# When does a constant decay rate suffice?

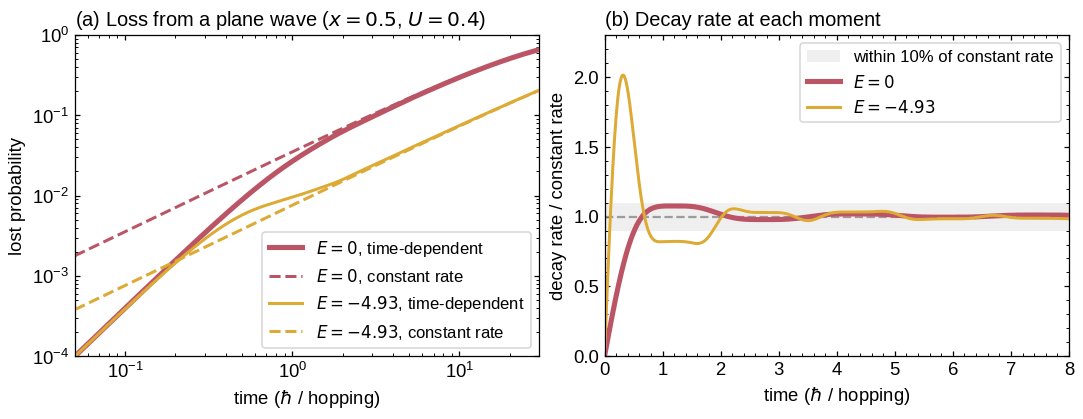

A particle hops on a simple cubic lattice. Half of the sites, chosen at random, have their potential raised by $U=0.4$ (energies are in units of the hopping, times in $\hbar$/hopping). The particle starts as a plane wave of energy $E$, in a band that runs from $-6$ to $6$, and the disorder scatters it into other waves.

The simple formula for the lost probability is

$$P(t)=1-e^{-\Gamma t},$$

with a constant golden-rule rate $\Gamma$, proportional to the density of states at $E$. The solid curves in (a) instead let the rate develop in time. Both descriptions keep only the lowest order in the disorder, so comparing them tests the constant rate, not the neglect of higher orders.

## Exercise

1. For each energy, from what time on does the decay rate *stay* within 10% of $\Gamma$?
2. For $E=0$, use areas in (b) to estimate when the formula's *lost probability* becomes good to 10%.
3. After the first few tenths of a time unit, the formula errs in opposite directions for the two energies. Which way does it err for each, and why?
4. Give one time range in which the formula is good to 10% for both energies and both quantities. How much of the $E=0$ wave is lost before it begins?

## Solution

**1.** In (b), the salmon curve enters the grey band at $t\approx0.5$ and remains there. The yellow curve crosses the band twice before it settles. Its last entry, from below, is at $t\approx1.9$.

**2.** The lost probability depends on the accumulated rate, which is the area under the curve in (b) times $\Gamma$. An early shortfall is therefore remembered after the rate itself has recovered.

At $t=0,\ 0.2,\ 0.4,\ 0.6$ the salmon curve reads about $0,\ 0.4,\ 0.8,\ 1.0$. It falls short of 1 by $1,\ 0.6,\ 0.2,\ 0$, so the trapezoidal rule gives a missing area of

$$0.2\left(\tfrac12+0.6+0.2+0\right)=0.26.$$

The low hump that follows pays some of this back. It is about 1.4 wide and on average 0.06 high, an area of about 0.08. The remaining deficit is $0.26-0.08=0.18$.

The wave thus decays as if it had started late by 0.18 time units. While the loss is small, the relative error is about $0.18/t$, which falls to 10% at

$$t\approx\frac{0.18}{0.10}=1.8.$$

This is more than three times the answer for the rate in part 1.

**3.** In (a), the salmon solid curve lies below its dashed line: the formula predicts too much loss. The yellow solid curve rises above its dashed line near $t=0.2$: from there the formula predicts too little.

The reason lies in the common start of the two solid curves. After a time $t$, energy is resolved only to about $\hbar/t$. At very short times the wave therefore couples to states throughout the band, wherever its own energy lies, and the loss grows as $t^2$ with the same prefactor for both energies.

Later, only final states near $E$ keep adding to the loss. At $E=-4.93$, near the bottom of the band, these are scarce: at equal early times, the yellow dashed line is lower than the salmon one by a factor between four and five. The shared start is thus too fast for the yellow wave's modest final rate, and the tall peak in (b) shows by how much. For $E=0$, where final states are plentiful, the rate climbs to its final value with only a slight overshoot, and the initial delay dominates.

**4.** Three conditions are now known: 0.5 and 1.9 for the rates, and 1.8 for the loss at $E=0$. For the loss at $E=-4.93$, read (a) at $t=2$: about 0.016 on the solid curve against 0.015 on the dashed one, a difference below 10%. Beyond this point the two lines draw closer still.

The formula is therefore good to 10% for

$$t\gtrsim2\ \hbar/\text{hopping},$$

as far as the curves are drawn: to $t=8$ for the rate and $t=30$ for the loss. At $t=2$, the salmon solid curve stands at about 0.06. Some 94% of the wave is still there when the simple formula becomes reliable, so it describes nearly the whole decay.